Ripple of a settled pulse train on a thick chip

Statement

A half-space initially at uniform temperature has constant conductivity k and volumetric heat capacity C, hence effusivity e = √(kC). From time zero its whole surface receives flux q for a fraction D of each period T, 0 < D < 1, and is otherwise insulated. After many periods the peak lies above the cycle mean by

Δ = B F(D), B = 2q√(T/π)/e, F(D) = ζ(−½, D) − ζ(−½).

Here ζ(s, a) is the Hurwitz zeta function, continued analytically in s, and ζ(s) = ζ(s, 1). The mean itself keeps drifting upward as BD√(t/T); the excess Δ settles.

Scaling

In base units q is kg s⁻³ and e is kg s^(−5/2) K⁻¹. The one product of powers of q, T and e with the unit kelvin is q√T/e. Thus Δ is proportional to q, √T and 1/e at fixed D, and F carries the duty dependence.

Limits

Short pulses, D → 0: F = √D + ½ζ(½)D + O(D²). The first term is the isolated pulse: with τ = DT it gives 2q√(τ/π)/e.

Short gaps, g = 1 − D → 0: F = −½ζ(½)g − ⅛ζ(3/2)g² + O(g³).

The leading terms meet at D = 0.278. At fixed q and T, F is largest at D = 0.303, where ζ(½, D) = 0.

The full F(D) is compared with its leading short-pulse and short-gap terms, √D and −½ζ(½)(1 − D), as the duty varies; in units of B the curves hold for any q, T and e. Each term joins F at its own end of the range and lies above it in between. Where the two terms cross, they exceed F by a factor of 1.75.

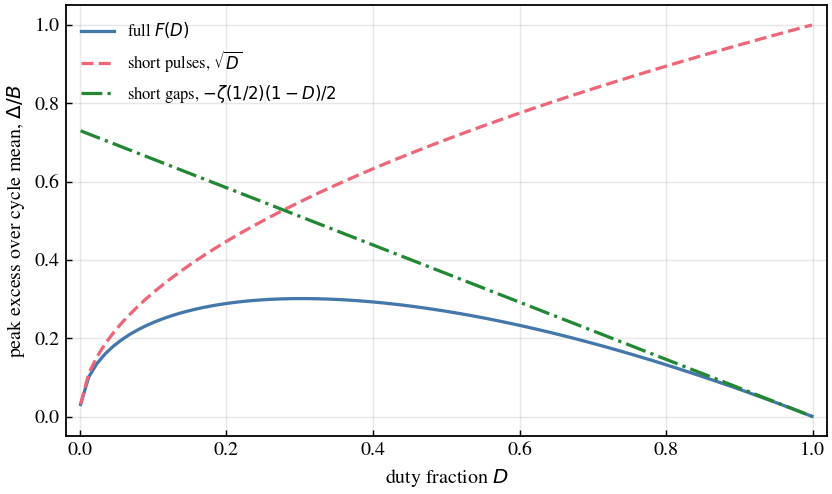

Number of periods: the first peak is B√D. At a later peak, time pT with p = N + D and N whole,

θ/B = D√p + F(D) + D(1 − D)/(4√p) + O(p^(−3/2)).

The drift term equals the settled excess at p = (F/D)², which tends to 1/D for short pulses.

Proof

An instantaneous surface heat input per area Q raises the surface by Q/(e√(πt)). Integration gives 2q√(t/π)/e for a flux step. Adding on-steps and subtracting off-steps gives, at a peak,

θ/B = Σ[√(n + D) − √n], n = 0 to N.

By the shift rule ζ(−½, a) = √a + ζ(−½, a + 1), this sum is

F(D) − ζ(−½, p + 1) + ζ(−½, p + 1 − D).

Inserting ζ(−½, a) = −⅔a^(3/2) + ½a^(1/2) − a^(−1/2)/24 + … at large a gives the stated expansion in p.

At phase x of the cycle, the same steps give the settled ripple B[ζ(−½, x) − ζ(−½, y)], with y = x − D after the pulse and y = 1 + x − D during it. Each zeta term averages to zero over a cycle, because ∂ζ(−3/2, a)/∂a = (3/2)ζ(−½, a) and ζ(−3/2, 0) = ζ(−3/2, 1). The drift changes by O(p^(−1/2)) within a cycle, so Δ is measured from the cycle mean. The ripple's slope is ½B[ζ(½, x) − ζ(½, y)]. Since ζ(½, a) decreases with a, the slope is positive during the pulse and negative after it: the peak is at switch-off.

The duty limits follow from the shift rule and Taylor expansion about a = 1, using ∂ζ(s, a)/∂a = −sζ(s + 1, a). The same derivative gives F′ = ½ζ(½, D), which falls through zero once.

Numbers

Take a model semiconductor die with assumed k = 50 W/(m K) and assumed C = 1.8 × 10⁶ J/(m³ K), pulsed at 10⁶ s⁻¹ with D = 0.1 and q = 10⁸ W/m². Then F = 0.240 and Δ = 2.85 K. The isolated-pulse term gives 3.76 K; with its first correction, 2.89 K. The drift term reaches Δ after 5.76 periods, or 5.76 × 10⁻⁶ s.